# Where incoming oxygen meets outgoing vacancies

Dear colleague,

Your oxide receives oxygen vacancies from the silicon and oxygen molecules from the gas. When the two react rapidly, they meet on a plane that separates a vacancy-bearing layer from a layer holding dissolved oxygen. I derive the position of this plane in two ways, list what each way assumes, and work out a model of your anneal: a 100 nm oxide at 1100 °C in argon with 1 ppm oxygen.

## Conventions and result

Let $x$ be the distance from the silicon, so that the silicon interface is at $x=0$ and the gas surface at $x=d$. The symbol V denotes an oxygen site of the oxide from which one oxygen atom is missing. The vacancy concentration is $v(x)$, with diffusivity $D_V$ and boundary value $v(0)=C_V$. The concentration of dissolved O$_2$, counted in molecules, is $c(x)$, with diffusivity $D_O$ and boundary value $c(d)=C_O$. All four constants are positive. The reaction fills two vacant sites per molecule:

$$\mathrm{O_2}+\mathrm{V}+\mathrm{V}\rightarrow\mathrm{O_{site}}+\mathrm{O_{site}}.$$

Two abbreviations shorten the algebra:

$$a=D_VC_V,\qquad b=2D_OC_O.$$

The first measures the supply of vacancies, the second the supply of oxygen counted in atoms. The steady plane lies at $x=s$, where

$$\boxed{\frac{s}{d}=\frac{a}{a+b}=\frac{D_VC_V}{D_VC_V+2D_OC_O}}$$

## First derivation: balance the arrivals at the plane

Suppose that the reaction is confined to a plane at $x=s$. Vacancies then occupy $0\le x<s$ and oxygen molecules occupy $s<x\le d$. Since each concentration is continuous and vanishes on the far side of the plane, $v(s)=c(s)=0$.

No reaction takes place inside either layer. Steady diffusion with constant diffusivity therefore gives $v''=0$ in the first layer and $c''=0$ in the second. The boundary values fix the two straight lines:

$$v(x)=C_V\left(1-\frac{x}{s}\right),\qquad c(x)=C_O\,\frac{x-s}{d-s}.$$

By Fick's law the vacancy flux, counted positive towards the gas, is

$$J_V=-D_Vv'=\frac{D_VC_V}{s}.$$

The oxygen flux, counted positive in the same direction, is

$$J_O=-D_Oc'=-\frac{D_OC_O}{d-s}.$$

Its negative sign says that the molecules travel towards the silicon. They arrive at the plane at the rate $|J_O|$ per unit area.

Now enclose the plane in a thin slab. In the steady state nothing accumulates in the slab, and neither species leaves through the opposite face. Every arriving particle is therefore consumed. Each reaction event consumes one molecule and two vacancies, so

$$J_V=2|J_O|,\qquad\text{or}\qquad \frac{a}{s}=\frac{b}{d-s}.$$

Cross-multiplication gives $a(d-s)=bs$, hence $ad=(a+b)s$, which is the boxed result.

The balance has one solution between the two interfaces. To see this, form the surplus of arriving vacancies,

$$M(s)=\frac{a}{s}-\frac{b}{d-s},\qquad M'(s)=-\frac{a}{s^2}-\frac{b}{(d-s)^2}<0.$$

The surplus falls steadily from $+\infty$ at the silicon to $-\infty$ at the gas surface, and so it crosses zero once.

## Second derivation: follow a quantity the reaction cannot change

This time let the reaction occur at a finite rate throughout the oxide, and let the plane emerge from the equations. Let $R(x)\ge0$ be the number of reaction events per unit volume and time. Each event removes two vacancies and one molecule, so the steady balances are

$$D_Vv''=2R,\qquad D_Oc''=R.$$

I assume that O$_2$ arriving at the silicon is consumed instantly, so that $c(0)=0$. I likewise assume that vacancies arriving at the gas surface are filled instantly, so that $v(d)=0$. The other two boundary values are $C_V$ and $C_O$ as before.

**The conserved combination.** Define

$$\phi(x)=D_Vv(x)-2D_Oc(x).$$

Subtracting twice the second balance from the first removes $R$:

$$\phi''=2R-2R=0.$$

Thus $\phi$ is a straight line whatever the rate law. Its end values are $\phi(0)=a$ and $\phi(d)=-b$, so

$$\phi(x)=a-(a+b)\frac{x}{d}.$$

This line crosses zero at $x=ad/(a+b)$. At that point $D_Vv=2D_Oc$, for a slow reaction as well as for a fast one. It remains to show that a fast reaction separates the species at this point.

**The fast-reaction limit.** Take the rate law $R=kvc$ and let $k$ grow without bound, with the other parameters fixed. Multiply the oxygen balance by the weight $g(x)=x(d-x)/2$, which vanishes at both ends and has $g''=-1$. Two integrations by parts give

$$\int_0^d gR\,dx=D_O\left[\frac{C_Od}{2}-\int_0^d c\,dx\right]\le\frac{D_OC_Od}{2}.$$

After division by $k$ this becomes

$$\int_0^d g\,vc\,dx\le\frac{D_OC_Od}{2k}\longrightarrow0.$$

The integrand is non-negative. A narrow peak could still survive a vanishing integral, so the slopes must be bounded too. Since $R\ge0$, both profiles are convex. Their boundary values then give $0\le v\le C_V$ and $0\le c\le C_O$. At any point at least a distance $\delta$ from both interfaces, convexity limits the slopes to $|v'|\le C_V/\delta$ and $|c'|\le C_O/\delta$. The slope of $vc$ is therefore at most $2C_VC_O/\delta$ in magnitude, independently of $k$. A non-negative function with bounded slope and vanishing integral tends to zero at each interior point. Hence $vc\to0$ throughout the interior.

**Separation of the species.** Write $u=D_Vv$ and $w=2D_Oc$. Their difference is $\phi$, and their product is $\varepsilon=2D_VD_Ovc$, which tends to zero. Eliminating $w$ gives $u^2-\phi u-\varepsilon=0$. The non-negative root is

$$u=\frac{\phi+\sqrt{\phi^2+4\varepsilon}}{2}\longrightarrow\frac{\phi+|\phi|}{2}.$$

Where $\phi>0$, the limit is $u=\phi$ and $w=0$: vacancies are present and oxygen molecules are absent. Where $\phi<0$, the limit is $u=0$ and $w=-\phi$: the roles are exchanged. The boundary between the two regions is the zero of $\phi$, so

$$s=\frac{ad}{a+b}.$$

This is the boxed result again, now obtained without imposing a flux balance at a plane.

## What each route assumes

Both routes share these premises:

- The problem is one-dimensional and steady, and the thickness $d$ is held fixed.
- The diffusivities are constant, and both species move by diffusion without drift in an electric field.
- $C_V$ and $C_O$ are maintained at their respective interfaces.
- Inside the oxide, the stated reaction is the sole source or sink of either species, and it consumes two vacancies per molecule.

The first route adds one strong premise: the reaction occupies a plane, and the species do not coexist on either side of it. It needs no rate law. It also needs no separate statement about oxygen at the silicon or vacancies at the gas surface, because each species is already absent there.

The second route does not presume a plane. It assumes that both vacancies are taken up at the same place, so that a single $R(x)$ enters both balances. An oxygen atom left over after the first capture must therefore find its second vacancy before it travels appreciably. The straight line for $\phi$ further uses $c(0)=0$ and $v(d)=0$. The proof of separation uses $R=kvc$ and the limit of large $k$.

## A model of your anneal

The following material parameters are assumed, so the numbers belong to the model and not to a measured oxide. I take an assumed total pressure $P$ of 1 atm and treat the gas as ideal. With the oxygen mole fraction $X$ and an assumed partition coefficient $\kappa$ of 0.01 between oxide and gas,

$$C_O=\kappa\,\frac{XP}{k_BT}.$$

At $T$ = 1373.15 K this gives $C_O$ = 5.34 × 10¹⁰ cm$^{-3}$. The remaining inputs are:

| Assumed parameter | Value |
|---|---:|
| $D_O$ | 5 × 10⁻⁹ cm$^2$/s |
| $D_V$ | 10⁻¹⁶ cm$^2$/s |
| $C_V$ | 10¹⁹ cm$^{-3}$ |

The two supplies are $a$ = 1000 cm$^{-1}$ s$^{-1}$ and $b$ = 534 cm$^{-1}$ s$^{-1}$. The plane therefore lies at $s/d$ = 0.652, which is 65.2 nm from the silicon and 34.8 nm from the gas surface.

In the fast-reaction limit, the vacancies left in the oxide form a triangular profile. Their number per unit area is

$$N=\int_0^s C_V\left(1-\frac{x}{s}\right)dx=\frac{C_Vs}{2},$$

or 3.26 × 10¹³ cm$^{-2}$ in the model. Their mean distance from the silicon is $s/3$, here 21.7 nm. If a fixed fraction of these vacancies acts as traps, the trap profile has the same shape and the same mean depth.

### How thick is the plane at a finite rate?

The rate law of the second derivation also gives a thickness for the reaction zone. The slope of $\phi$ has the magnitude $G=(a+b)/d$, which equals the vacancy flux $a/s$ of the first derivation. With $\xi=x-s$, the equations become

$$u''=\frac{k}{D_VD_O}\,uw,\qquad w=u+G\xi.$$

Set $\xi=\ell z$, $u=G\ell U$ and $w=G\ell W$, and choose

$$\ell=\left(\frac{D_VD_O}{kG}\right)^{1/3}.$$

The equations reduce to $U''=UW$ with $W=U+z$, in which no material parameter remains. Thus $\ell$ is the length scale of the reaction zone when both interfaces are many $\ell$ away from it. With all other parameters fixed, an eightfold rate constant halves this length.

For an estimate, let every contact between a molecule and a vacancy lead to reaction. For dilute, neutral, spherical partners, Smoluchowski's diffusion-limited law gives $k=4\pi(D_O+D_V)r$. An assumed contact radius $r$ of 0.3 nm then yields $\ell$ = 12.0 nm. This is smaller than the distance from the plane to either interface, yet it is a finite fraction, 0.12, of the oxide thickness. In this model, then, $s$ marks the middle of a zone rather than an abrupt edge. The equality $D_Vv=2D_Oc$ still holds at $s$, because the line for $\phi$ does not depend on $k$.

### The time scale of the vacancy layer

The steady vacancy flux delivers the inventory $N$ in the time

$$\tau=\frac{N}{D_VC_V/s}=\frac{s^2}{2D_V},$$

which is 59.0 hours in the model. If lengths are measured in $s$ and times in $\tau$, the time-dependent equation $\partial v/\partial t=D_V\,\partial^2v/\partial x^2$ on the vacancy side keeps no material parameter. Thus $\tau$ is a time scale for diffusion across the vacancy layer.

## An experiment that tests the formula

Vary the oxygen fraction at fixed temperature, pressure and thickness, and suppose that $C_V$ does not change with it. Inserting $C_O$ into the result gives

$$\frac{d}{s}=1+\frac{X}{X_{1/2}},\qquad X_{1/2}=\frac{D_VC_Vk_BT}{2D_O\kappa P}.$$

Inserting $C_O$ into the result turns the plane's position into a function of the oxygen fraction, plotted here for the model oxide of 100 nm at 1100 °C and 1 atm, with $\kappa$, $D_O$, $D_V$ and $C_V$ held at their assumed values. As the oxygen content rises, the plane moves from near the gas surface towards the silicon, and it crosses the middle of the oxide at $X_{1/2}$.

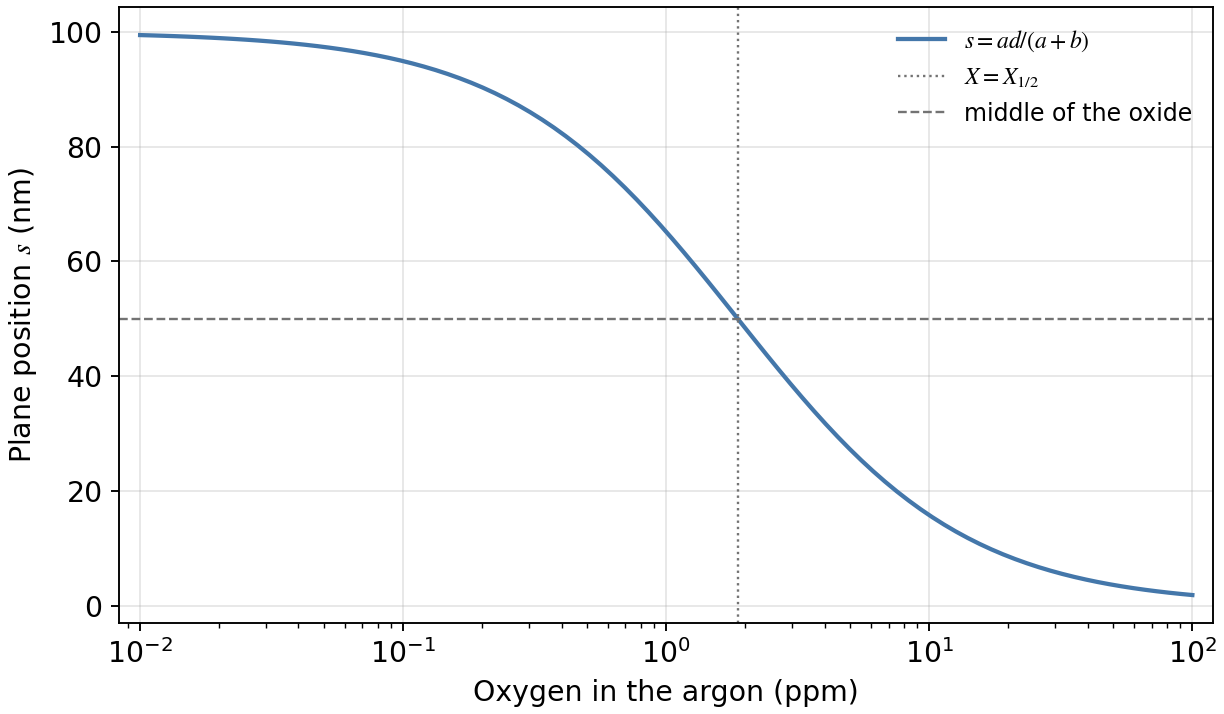

At $X=X_{1/2}$ the plane sits in the middle of the oxide. The model places this condition at 1.87 ppm. For the oxygen content of your anneal and for a lower and a higher one it predicts, in the fast-reaction limit:

| Oxygen (ppm) | $s$ (nm) | $N$ (cm$^{-2}$) |
|---:|---:|---:|
| 0.5 | 78.9 | 3.95 × 10¹³ |
| 1 | 65.2 | 3.26 × 10¹³ |
| 4 | 31.9 | 1.59 × 10¹³ |

Suppose you have a reading $S=mN$, proportional to the number of vacancies irrespective of their depth, with an unknown constant $m$. In the fast-reaction limit,

$$\frac{1}{S}=\frac{2}{mC_Vd}\left(1+\frac{X}{X_{1/2}}\right).$$

In this limit, a plot of $1/S$ against $X$ is a straight line. Its intercept divided by its slope is $X_{1/2}$, and the unknown $m$ cancels. If $D_O\kappa$ is known from a separate measurement, this one quantity gives the product

$$D_VC_V=\frac{2D_O\kappa P\,X_{1/2}}{k_BT}.$$

The plane's position thus determines the vacancy supply $D_VC_V$. It cannot separate $D_V$ from $C_V$, since the formula contains them as a product. 